Dear colleague,

For your wiring-metal line, the quantity to count is the set of two-electron integrals that survive a bound.

\paragraph{Problem.} A model line has $N=$ 200 atoms in a straight row, with assumed spacing $d=$ 0.25 nm. Each atom carries one normalised diffuse s Gaussian $\phi_m\propto e^{-a|\mathbf r-\mathbf R_m|^2}$ of assumed exponent $a=$ 18 nm$^{-2}$. With $k_e=e^2/(4\pi\varepsilon_0)$, define
\begin{equation}
(mn|ls)=k_e\iint\frac{\phi_m\phi_n(\mathbf r_1)\,\phi_l\phi_s(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .
\end{equation}
An integral is kept if its Schwarz bound is at least $\tau=$ 0.001 meV. Index permutations count separately.

(a) How many pairs $mn$ and integrals $(mn|ls)$ are kept?

(b) Is an integral with $|m-n|=5$, $|l-s|=1$ and pair midpoints $R=$ 40$\,d$ apart kept, and does its value reach $\tau$?

\paragraph{Solution.} For a real charge distribution $\rho$ with Fourier transform $\tilde\rho$,
\begin{equation}
(\rho|\rho)=\frac{k_e}{2\pi^2}\int\frac{|\tilde\rho(\boldsymbol\kappa)|^2}{\kappa^2}\,d^3\kappa\ge0 .
\end{equation}
Hence $(\rho+t\sigma|\rho+t\sigma)\ge0$ for every real $t$. The discriminant of this quadratic in $t$ cannot be positive, so
\begin{equation}
|(mn|ls)|\le Q_{mn}Q_{ls},\qquad Q_{mn}=(mn|mn)^{1/2}.
\end{equation}

The product $\phi_m\phi_n$ is a Gaussian of summed exponent $p$, and its integral is the overlap $S_{mn}$. Its transform therefore has modulus $S_{mn}e^{-\kappa^2/4p}$. With $q$ the summed exponent of $ls$, $\alpha=pq/(p+q)$ and $R$ the distance between the product centres, the angular integration gives
\begin{equation}
(mn|ls)=k_eS_{mn}S_{ls}\,\frac2\pi\int_0^\infty e^{-\kappa^2/4\alpha}\,\frac{\sin\kappa R}{\kappa R}\,d\kappa
=k_eS_{mn}S_{ls}\,\frac{\operatorname{erf}(\sqrt\alpha R)}{R}.
\end{equation}
Setting $q=p$ and letting $R\to0$ yields $Q_{mn}=k_e^{1/2}S_{mn}(2p/\pi)^{1/4}$.

Here $p=q=2a$ and $\alpha=a$. With $u=m-n$ and $v=l-s$, the overlaps are $S_{mn}=e^{-ad^2u^2/2}$ and $S_{ls}=e^{-ad^2v^2/2}$, so
\begin{equation}
Q_{mn}Q_{ls}=J\,e^{-ad^2(u^2+v^2)/2},\qquad J=2k_e\sqrt{a/\pi}.
\end{equation}
This gives $J=$ 6.89 eV. The integral is kept if
\begin{equation}
u^2+v^2\le K^2=\frac{2}{ad^2}\ln\frac J\tau ,
\end{equation}
and $K^2=$ 27.99, a pure number.

(a) A pair is kept if at least one partner passes the test. The partner with $v=0$ has the largest bound, so the condition is $|u|\le M=\lfloor K\rfloor=$ 5. There are $N-|u|$ pairs for each $u$. For $N>M$,
\begin{equation}
n_2=N(2M+1)-M(M+1),
\end{equation}
which is 2170 pairs. With $L_u=\lfloor\sqrt{K^2-u^2}\rfloor$, the number of integrals is
\begin{equation}
n_4=\sum_{u=-M}^{M}(N-|u|)\left[N(2L_u+1)-L_u(L_u+1)\right],
\end{equation}
which is 3.481 million, out of $N^4=$ 1600 million. Since $M$ and $L_u$ do not depend on $N$, $n_2$ grows linearly and $n_4$ quadratically, with leading term $CN^2$ and $C=\sum_u(2L_u+1)=$ 89.

(b) At $R=$ 10.0 nm the bound is 3.07$\,\tau$, so the integral is kept. Its value is 0.0641$\,\tau$, below the threshold. The bound does not contain $R$ and so misses the $1/R$ decay of the integral.

The integral $(mn|ls)$ is plotted against the midpoint distance $R/d$ for $|m-n|=5$ and $|l-s|=1$, with $d=$ 0.25 nm and $a=$ 18 nm$^{-2}$ held fixed; horizontal lines mark its Schwarz bound and the threshold $\tau$. The integral drops below $\tau$ between $R=2d$ and $R=3d$, while the bound stays above $\tau$ at every distance.

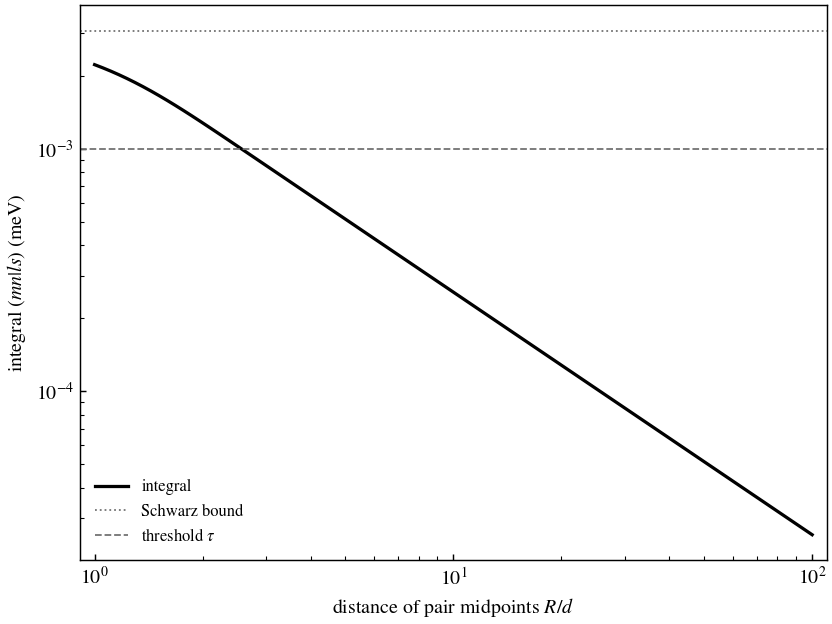

